# Infinite well with a uniformly moving wall: solution key

## Problem

A particle of mass $m$ moves in one dimension between a fixed hard wall at $x=0$ and a hard wall at $x=L(t)$, where

$$L(t)=L_0+vt,\qquad L_0>0,$$

and $v$ is a real constant. Positive $v$ means expansion, negative $v$ compression. Times $t\ge 0$ with $L(t)>0$ are considered. The potential between the walls is zero, so that

$$i\hbar\,\partial_t\psi=-\frac{\hbar^2}{2m}\,\partial_x^2\psi ,\qquad \psi(0,t)=\psi(L(t),t)=0. \tag{1}$$

The instantaneous box states and their energies are

$$\varphi_n(x;L)=\sqrt{\frac2L}\,\sin\frac{n\pi x}{L},\qquad \varepsilon_n(L)=\frac{n^2\pi^2\hbar^2}{2mL^2},\qquad n=1,2,\dots$$

(a) Map the problem to a box of fixed width.
(b) Remove the terms which the map produces.
(c) Find a complete orthonormal set of solutions.
(d) Find the mean energy of each solution and check it against the work done at the wall.
(e) A particle starts in $\varphi_n(x;L_0)$. Bound the probability that it is found outside $\varphi_n(x;L)$ at time $t$, and state which parameter controls adiabaticity.
(f) Evaluate the results for a rubidium atom in an optical box closed by a moving light sheet.

## Solution (a): fixed box [4 marks]

Set $\xi=x/L(t)$, so that $0\le\xi\le1$ at all times considered, and write

$$\psi(x,t)=\frac{1}{\sqrt{L}}\,\chi(\xi,t).$$

The prefactor preserves the norm, because $dx=L\,d\xi$ gives

$$\int_0^{L}|\psi|^2dx=\int_0^1|\chi|^2d\xi .$$

At fixed $x$ the scaled coordinate changes at the rate $\partial_t\xi=-xv/L^2=-v\xi/L$. The prefactor changes at the rate $\partial_tL^{-1/2}=-(v/2L)L^{-1/2}$. The chain and product rules therefore give

$$\partial_t\psi=\frac1{\sqrt L}\left[\partial_t\chi-\frac vL\left(\xi\,\partial_\xi\chi+\frac12\chi\right)\right],\qquad
\partial_x^2\psi=\frac1{\sqrt L}\,\frac1{L^2}\,\partial_\xi^2\chi .$$

Insertion into (1) and multiplication by $\sqrt L$ yield

$$i\hbar\,\partial_t\chi=-\frac{\hbar^2}{2mL^2}\,\partial_\xi^2\chi+\frac{i\hbar v}{L}\left(\xi\,\partial_\xi\chi+\frac12\chi\right),\qquad \chi(0,t)=\chi(1,t)=0. \tag{2}$$

The walls are now at rest. Their motion appears as the last term of (2) and as the time-dependent factor $1/L^2$.

## Solution (b): removal of the extra term [6 marks]

A phase quadratic in $\xi$ produces a term proportional to $\xi\,\partial_\xi$ when it is differentiated twice. Write

$$\chi(\xi,t)=e^{ia(t)\xi^2}\eta(\xi,t)$$

with a real function $a(t)$ still to be chosen. The derivatives are

$$\partial_\xi\chi=e^{ia\xi^2}\left(\partial_\xi\eta+2ia\xi\,\eta\right),$$

$$\partial_\xi^2\chi=e^{ia\xi^2}\left(\partial_\xi^2\eta+4ia\xi\,\partial_\xi\eta+2ia\,\eta-4a^2\xi^2\eta\right),$$

$$i\hbar\,\partial_t\chi=e^{ia\xi^2}\left(i\hbar\,\partial_t\eta-\hbar\dot a\,\xi^2\eta\right).$$

Insert these into (2), cancel the common phase, and collect the terms on the right-hand side.

**Terms in $\xi\,\partial_\xi\eta$.** Their coefficient is

$$-\frac{2i\hbar^2a}{mL^2}+\frac{i\hbar v}{L}.$$

It vanishes for the choice

$$a(t)=\frac{mvL(t)}{2\hbar}. \tag{3}$$

**Terms in $\eta$ without a power of $\xi$.** With (3) their coefficient is

$$-\frac{i\hbar^2a}{mL^2}+\frac{i\hbar v}{2L}=-\frac{i\hbar v}{2L}+\frac{i\hbar v}{2L}=0 .$$

**Terms in $\xi^2\eta$.** With (3) the right-hand side contributes

$$\frac{2\hbar^2a^2}{mL^2}-\frac{2\hbar va}{L}=\frac{mv^2}{2}-mv^2=-\frac{mv^2}{2}.$$

The left-hand side contributes $-\hbar\dot a$. Because $v$ is constant, $\dot a=mv^2/(2\hbar)$, and this contribution is also $-mv^2/2$. The two cancel.

What remains is the equation of a free particle in a fixed box, with a time-dependent prefactor:

$$i\hbar\,\partial_t\eta=-\frac{\hbar^2}{2mL(t)^2}\,\partial_\xi^2\eta,\qquad \eta(0,t)=\eta(1,t)=0. \tag{4}$$

## Solution (c): complete set of solutions [5 marks]

Introduce the variable

$$\tau(t)=\int_0^t\frac{ds}{(L_0+vs)^2}.$$

For $v\neq0$ the integral is

$$\tau=\frac1v\left(\frac1{L_0}-\frac1{L}\right)=\frac{L-L_0}{vL_0L}=\frac{t}{L_0L(t)},$$

and for $v=0$ direct integration gives $t/L_0^2$, which is the same expression. Since $\partial_t=L^{-2}\partial_\tau$, equation (4) becomes

$$i\hbar\,\partial_\tau\eta=-\frac{\hbar^2}{2m}\,\partial_\xi^2\eta .$$

Its coefficients are constant. Separation of variables with the two boundary conditions gives

$$\eta_n=\sqrt2\,\sin(n\pi\xi)\,\exp\left(-\frac{in^2\pi^2\hbar\tau}{2m}\right),\qquad n=1,2,\dots$$

Undoing the two transformations, with $a\xi^2=mvx^2/(2\hbar L)$, yields

$$\boxed{\;\psi_n(x,t)=\sqrt{\frac{2}{L}}\,\sin\frac{n\pi x}{L}\,\exp\left[\frac{imvx^2}{2\hbar L}-\frac{in^2\pi^2\hbar\,t}{2mL_0L}\right],\quad L=L_0+vt\;} \tag{5}$$

**Orthonormality and completeness.** The functions $\sqrt2\sin(n\pi\xi)$ form a complete orthonormal set on $0\le\xi\le1$. At a given time, (5) follows from them by a norm-preserving scaling, by the phase $e^{ia\xi^2}$ common to all $n$, and by a constant phase for each $n$. These operations preserve orthonormality and completeness. Hence any normalised initial state evolves as

$$\Psi(x,t)=\sum_{k=1}^\infty c_k\,\psi_k(x,t),\qquad c_k=\int_0^{L_0}\psi_k^*(x,0)\,\Psi(x,0)\,dx, \tag{6}$$

with constant $c_k$. The norm of a state, and the norm of the difference of two states, are therefore constant in time.

**Meaning of the phases.** The gradient of the first phase in (5), multiplied by $\hbar/m$, is the velocity field $vx/L$. It vanishes at the fixed wall and equals $v$ at the moving wall. The second phase is $-\theta_n$ with

$$\theta_n(t)=\frac{n^2\pi^2\hbar\,t}{2mL_0L}=\frac1\hbar\int_0^t\varepsilon_n(L(s))\,ds,$$

which is the dynamical phase of the instantaneous level.

## Solution (d): mean energy and work [5 marks]

The Hamiltonian between the walls is the kinetic energy. Integration by parts, with $\psi_n=0$ at both walls, gives

$$E_n=\frac{\hbar^2}{2m}\int_0^L|\partial_x\psi_n|^2dx .$$

Apart from a phase independent of $x$, $\psi_n=\varphi_n e^{iS}$ with $\varphi_n$ real and $\partial_xS=mvx/(\hbar L)$. Therefore

$$|\partial_x\psi_n|^2=(\partial_x\varphi_n)^2+\varphi_n^2(\partial_xS)^2 .$$

The first term integrates to $n^2\pi^2/L^2$. The second requires

$$s_n\equiv\int_0^1 2\sin^2(n\pi\xi)\,\xi^2d\xi=\int_0^1\xi^2d\xi-\int_0^1\xi^2\cos(2n\pi\xi)\,d\xi=\frac13-\frac1{2n^2\pi^2},$$

where two integrations by parts give $2/(2n\pi)^2$ for the cosine integral. The result is

$$\boxed{\;E_n(t)=\frac{n^2\pi^2\hbar^2}{2mL^2}+\frac{mv^2}{2}\left(\frac13-\frac1{2n^2\pi^2}\right)\;} \tag{7}$$

The second term is the kinetic energy of the velocity field $vx/L$, averaged over the density $\varphi_n^2$. It does not depend on time.

**Check by the work at the wall.** Differentiate $E=(\hbar^2/2m)\int_0^L|\partial_x\psi|^2dx$ for a smooth solution of (1):

$$\frac{dE}{dt}=\frac{\hbar^2}{2m}\left[v\,|\partial_x\psi|^2_{x=L}+2\,\mathrm{Re}\int_0^L\partial_x\psi^*\,\partial_x\partial_t\psi\,dx\right].$$

Integrate the last term by parts. The remaining integral contains $\partial_x^2\psi^*\,\partial_t\psi$, which by (1) equals $(2mi/\hbar)|\partial_t\psi|^2$. It is imaginary and drops out of the real part. The boundary term at $x=0$ vanishes. At the moving wall, differentiation of $\psi(L(t),t)=0$ gives $\partial_t\psi=-v\,\partial_x\psi$, so the boundary term contributes $-2v|\partial_x\psi|^2$ to the bracket. Altogether

$$\frac{dE}{dt}=-v\,\frac{\hbar^2}{2m}\,|\partial_x\psi|^2_{x=L}.$$

For $\psi_n$ the squared gradient at the wall is $2n^2\pi^2/L^3$, and the rate is $-n^2\pi^2\hbar^2v/(mL^3)$. Differentiation of (7) gives the same expression. The particle loses energy in an expansion and gains energy in a compression.

## Solution (e): adiabaticity [7 marks]

Define the dimensionless parameters

$$\beta_0=\frac{mvL_0}{\hbar},\qquad \beta_t=\frac{mvL(t)}{\hbar}.$$

By (3) the quadratic phase in (5) is $\beta_t\xi^2/2$. The initial state $\varphi_n(x;L_0)$ lacks this phase, so it differs from $\psi_n(x,0)$ when $v\ne0$.

**Spread of the quadratic phase.** Repeated integration by parts gives

$$\int_0^1 2\sin^2(n\pi\xi)\,\xi^4d\xi=\frac15-\frac1{n^2\pi^2}+\frac3{2n^4\pi^4}.$$

Subtracting $s_n^2$ yields the variance of $\xi^2$ in the state $\varphi_n$:

$$\sigma_n^2=\frac4{45}-\frac2{3n^2\pi^2}+\frac5{4n^4\pi^4}. \tag{8}$$

With $y=n^2\pi^2$, the last two terms sum to $(15-8y)/(12y^2)$. This is negative because $y\ge\pi^2>9$. Hence $\sigma_n^2<4/45$ for every $n$.

**Difference at the start.** A constant phase factor does not alter a state. Compare $\varphi_n(x;L_0)$ with $e^{-i\beta_0s_n/2}\psi_n(x,0)$. The inequality $|1-e^{i\alpha}|\le|\alpha|$ for real $\alpha$ gives

$$\left\|\varphi_n-e^{-i\beta_0s_n/2}\psi_n\right\|_{t=0}=\left\|\left(1-e^{i\beta_0(\xi^2-s_n)/2}\right)\varphi_n\right\|\le\frac{|\beta_0|\sigma_n}{2}.$$

By part (c) the distance between two solutions is constant. The evolved state $\Psi(t)$ therefore stays within this distance of $e^{-i\beta_0s_n/2}\psi_n(t)$.

**Difference at the end.** By the same inequality, $\psi_n(t)$ lies within $|\beta_t|\sigma_n/2$ of $\varphi_n(x;L)$ multiplied by the phase factor $e^{-i\theta_n+i\beta_ts_n/2}$.

**Combination.** The triangle inequality shows that $\Psi(t)$ lies within $(|\beta_0|+|\beta_t|)\sigma_n/2$ of some phase factor times $\varphi_n(x;L)$. The probability outside $\varphi_n$ is the squared distance from $\Psi$ to the nearest multiple of $\varphi_n$. It follows that

$$\boxed{\;P_{\rm out}(t)=1-|\langle\varphi_n(L)|\Psi(t)\rangle|^2\le\frac{(|\beta_0|+|\beta_t|)^2\,\sigma_n^2}{4}\;} \tag{9}$$

Since both parameters are bounded by the one with the larger length,

$$P_{\rm out}(t)\le\frac4{45}\left(\frac{m|v|L_{\max}}{\hbar}\right)^2,\qquad L_{\max}=\max(L_0,L(t)).$$

A sufficient condition for adiabatic following is thus $m|v|L_{\max}/\hbar\ll1$, for every level $n$. In a compression $L_{\max}=L_0$; in an expansion $L_{\max}=L(t)$.

**A small $\beta_0$ alone does not suffice.** Let $v>0$ and let $t\to\infty$ at fixed $\beta_0$. The overlap of $\varphi_n(L)$ with $\psi_k(t)$ is, up to a phase factor,

$$\int_0^12\sin(n\pi\xi)\sin(k\pi\xi)\,e^{i\beta_t\xi^2/2}d\xi .$$

With $u=\xi^2$ this is the Fourier integral of an integrable function of $u$, and it tends to zero as $\beta_t\to\infty$ by the Riemann–Lebesgue lemma. In the sum (6) the contribution of all $k>K$ to the overlap is at most $(\sum_{k>K}|c_k|^2)^{1/2}$ by the Cauchy–Schwarz and Bessel inequalities. This can be made as small as desired by the choice of $K$. Hence $\langle\varphi_n(L)|\Psi(t)\rangle\to0$ and $P_{\rm out}\to1$, however small the nonzero $\beta_0$ was.

How far can the expansion go before a particle that starts in the ground state no longer follows it, even if $\beta_0$ is very small? The plot shows $P_{\rm out}$ for $n=1$ against $\beta_t$ in the limit $\beta_0\to0$, where $\Psi$ coincides with $\psi_1$ up to a phase factor, together with the bound (9) in the same limit, capped at 1. The two curves start together at small $\beta_t$, but the bound reaches 1 at $\beta_t$ = 10.8, while the probability itself stays below it and approaches 1 only at larger $\beta_t$.

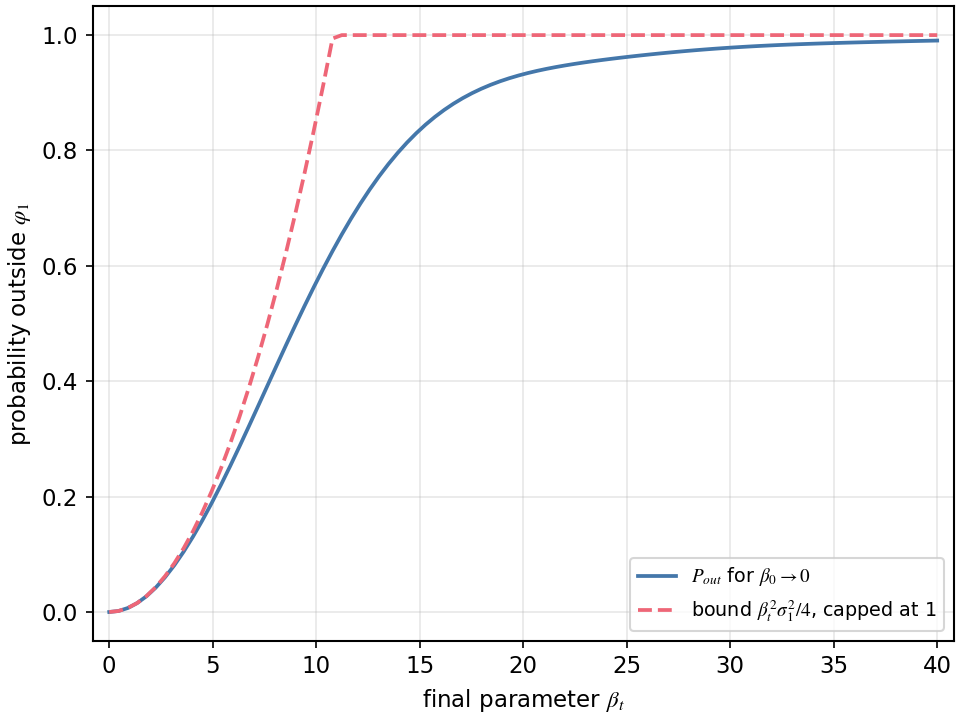

## Solution (f): rubidium atom behind a moving light sheet [3 marks]

The model treats the light sheets as hard walls, keeps the atom in one internal state, and takes its motion along $x$ to be independent of the transverse motion. No other force acts along $x$. The atomic mass is 86.909 amu. The assumed box parameters are an initial width of 5000 nm, a final width of 10000 nm and a wall speed of 20000 nm/s. The atom starts in $\varphi_1(x;L_0)$.

The expansion lasts $(L-L_0)/v$ = 0.250 s. The parameters and the dynamical phase at its end are

- $\beta_0$ = 0.137
- $\beta_t$ = 0.274
- $\theta_1$ = 18.0 rad.

Equation (8) gives $\sigma_1$ = 0.185, and the bound (9) becomes

$P_{\rm out}\le$ 0.00144.

For comparison, the terms of (7) for the moving-wall solution $\psi_1$, divided by Planck's constant $h$, are:

| Quantity | Value in s$^{-1}$ |
|---|---|
| $\varepsilon_1(L_0)/h$ | 23.0 |
| $\varepsilon_1(L)/h$ at the end | 5.74 |
| $(mv^2/2)\,s_1/h$ | 0.0123 |

Doubling the width reduces the box energy to one quarter. In this model the atom is found in the ground state of the widened box with a probability whose lower bound, from (9), is 0.99856.